## A step can lift the equivalence of the two MoS₂ domains on graphene

**Where the assumption enters.** I count orientations and ignore translations. Let $G_s$ and $G_f$ be the point groups of the substrate surface and of the film as placed on it. I assume that every operation of $G_s$ leaves an island's surroundings unchanged. Each then produces an orientation of equal energy, and two give the same domain when they differ by an element of $H=G_s\cap G_f$. The orbit–stabiliser theorem gives

$$N=|G_s|/|H|.$$

For $n$-fold and $m$-fold rotations alone, $|H|=\gcd(n,m)$, so $N=n/\gcd(n,m)=\mathrm{lcm}(n,m)/m$. For MoS₂ ($C_{3v}$) on graphene ($C_{6v}$) with aligned mirrors, $N=12/6=2$. I now drop the assumption by letting the island touch a straight step.

**Energy.** From one graphene mirror line I measure the angle $\theta$ of a film mirror line and the angle $\chi$ of the step normal. The terrace energy is even in $\theta$ with period $\pi/3$. I take the step energy to depend on $\theta-\chi$ alone; the film's symmetry makes it even with period $2\pi/3$. My model keeps the lowest harmonic of each, with $V_6,V_3>0$:

$$E(\theta)=-V_6\cos6\theta-V_3\cos3(\theta-\chi).$$

Without the step, the minima are $\theta=0$ and $\pi/3$. The step term changes sign under $\theta\to\theta+\pi/3$. Linearising $E'=0$ about the two minima gives $36V_6\,\delta\mp3V_3\sin3\chi=0$. To first order in $V_3/V_6$, their shifts and energy splitting are

$$\delta=\pm\frac{V_3\sin3\chi}{12V_6},\qquad \Delta=2V_3\cos3\chi,$$

with the upper sign for $\theta=0$.

At $\chi=0$ the surviving mirror is shared with the film, so $N=2/2=1$: the domains become two inequivalent orientation relations. The upper one remains a minimum while $E''(\pi/3)=36V_6-9V_3>0$. At $\chi=\pi/6$ the surviving mirror, $\theta\to\pi/3-\theta$, exchanges the domains. Their minima lie at $\sin3\theta=V_3/(4V_6)$ and are distinct while $V_3<4V_6$; in that range $N=2/1=2$ and they remain degenerate.

**Populations.** I assume that independent islands of one size equilibrate in angle at temperature $T$ and then keep their domain. Each domain comprises the angles within $\pi/6$ of its unperturbed minimum. With $K=V_6/k_BT$ and $b=V_3/k_BT$, the Boltzmann fractions $p_0$ and $p_1$ of the domains at $0$ and $\pi/3$ differ by

$$\eta=p_0-p_1=\frac{\int_{-\pi/6}^{\pi/6}e^{K\cos6\theta}\sinh[b\cos3(\theta-\chi)]\,d\theta}{\int_{-\pi/6}^{\pi/6}e^{K\cos6\theta}\cosh[b\cos3(\theta-\chi)]\,d\theta}.$$

To first order in $b$, the denominator is $(\pi/3)I_0(K)$, with $I_0$ the modified Bessel function. In the numerator the $\sin3\theta$ part cancels, and $s=\sin3\theta$, with $\cos6\theta=1-2s^2$, leaves a Gaussian integral. Since $\eta$ is odd in $b$,

$$\eta=b\,c(K)\cos3\chi+O(b^3),\qquad c(K)=\frac{e^K\,\mathrm{erf}\sqrt{2K}}{\sqrt{2\pi K}\,I_0(K)}.$$

**Size.** For the monolayer I use the compiled bulk lattice constant $a=3.16$ Å (300 K, listed by arXiv:1605.07067). I assume a contact length $L$ of 10 lattice constants, or 3.16 nm, and set $2V_3=gL$ with an assumed $g=10$ meV/nm. I also assume $V_6=200$ meV and take $T=1000$ K, so the following numbers belong to this model.

I find $V_3=15.8$ meV, $b=0.183$, $K=2.32$ and $c(K)=0.926$.

- At $\chi=0$, both minima survive and are split by 31.6 meV. The first-order imbalance is $\eta=0.170$, against 0.168 from the full integrals. The latter puts 58.4% of the islands in the favoured domain instead of one half.
- At $\chi=\pi/6$, the populations stay equal, and the two minima turn in opposite senses by 0.377°.

The imbalance $\eta$ falls as the step turns away from $\chi=0$, vanishes at $\chi=\pi/6$ and then reverses to favour the other domain. I plot the full integrals and the first-order form $b\,c(K)\cos3\chi$ for contacts of 10 and 50 lattice constants, holding $g=10$ meV/nm, $V_6=200$ meV and $T=1000$ K fixed. The two nearly coincide for the shorter contact, while for the longer one, where $b=0.917$, first order overestimates the size of the imbalance.

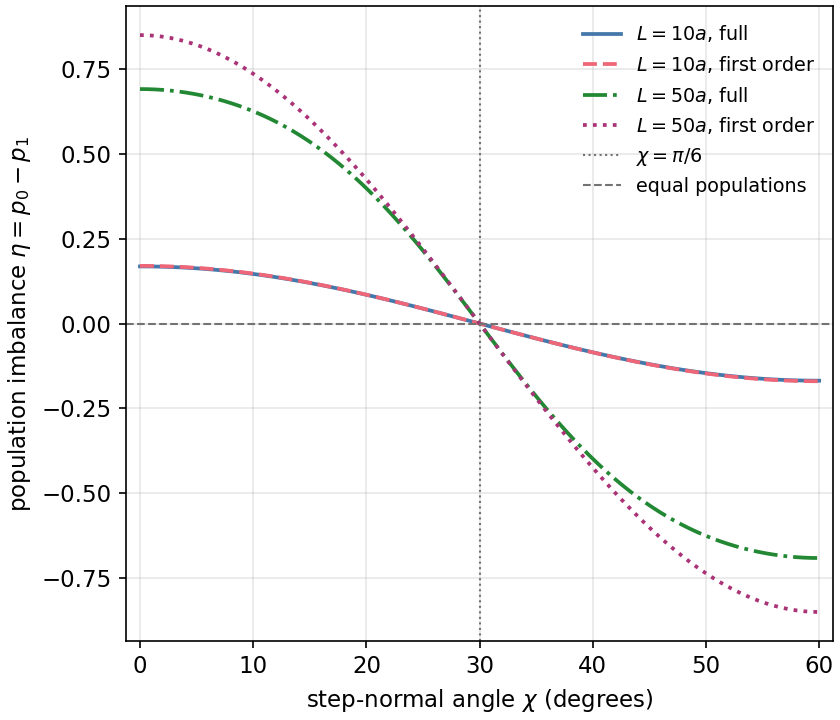

